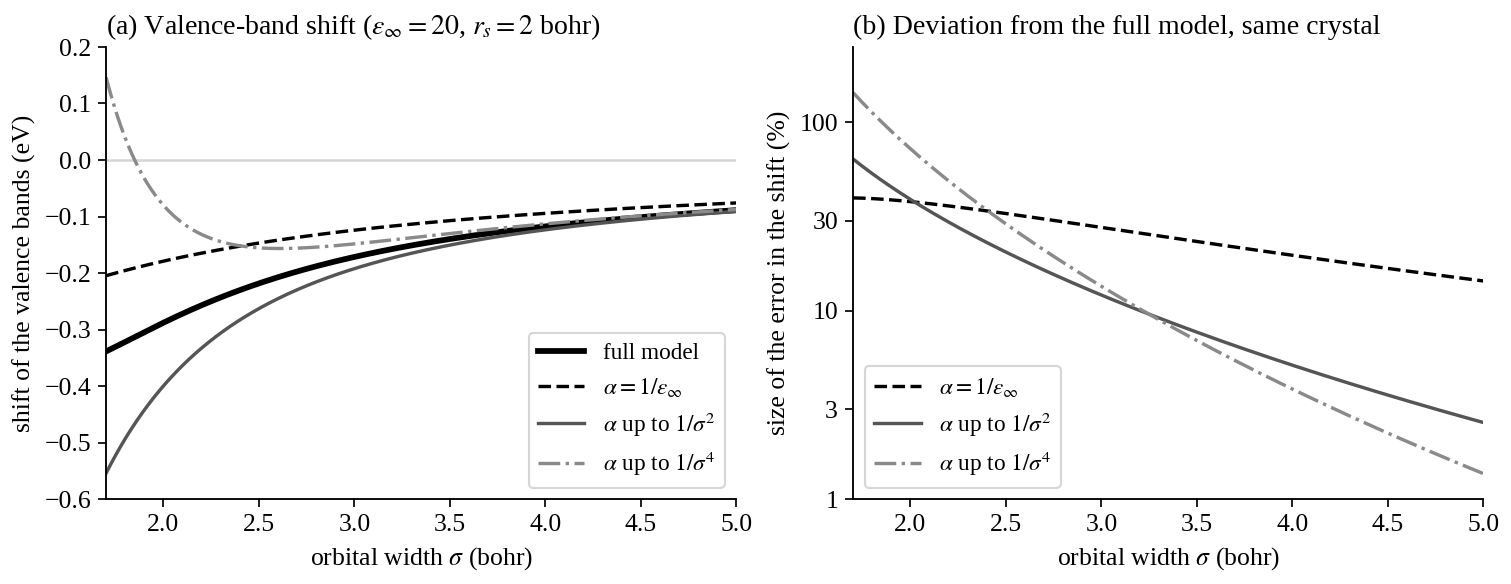

1. **The thick curve lies below zero and flattens to the right.** In this model insulator, a Koopmans correction shifts the filled bands by $-\tfrac12\alpha K$. Here $K$ measures how strongly one electron's cloud, taken as a Gaussian of width $\sigma$, acts on itself; $\alpha$ is the fraction left after the other electrons respond. A wider cloud acts on itself less.

2. **The dashed curve is too shallow everywhere.** It uses only the long-distance screening, $\alpha=1/\varepsilon_\infty=1/20$. Both curves share the same $K$, so their heights compare the values of $\alpha$. At the left edge, the full model needs about $0.05\times0.34/0.20\approx0.08$: screening is less complete over short distances.

3. **The dark grey solid curve is too deep.** Its added $1/\sigma^2$ term supplies the missing strength, but too much of it. The next term, in $1/\sigma^4$, pulls back. Halving $\sigma$ makes the first term 4 times larger and the second 16 times, so the pull wins for narrow orbitals. Follow the dash-dotted curve left to find where the predicted shift changes sign.

4. **In panel (b), the lowest curve changes twice.** Dashed is best up to about 2.0 bohr, then dark grey solid, then dash-dotted. The second handover, where the two grey curves cross, marks the width beyond which the extra term earns its place.

5. **The two handovers differ greatly in height.** At the first, the winning error is still nearly 40%; at the second, it is about 10%. Being the best of three doesn't make a formula good.

6. **The left end matters most in practice.** The compact orbitals normally used for such a crystal are expected there. The simplest choice wins at that edge, yet misses some two-fifths of the shift, so $\alpha$ should be calculated for the orbital itself. The full model is only a yardstick here, with approximations of its own.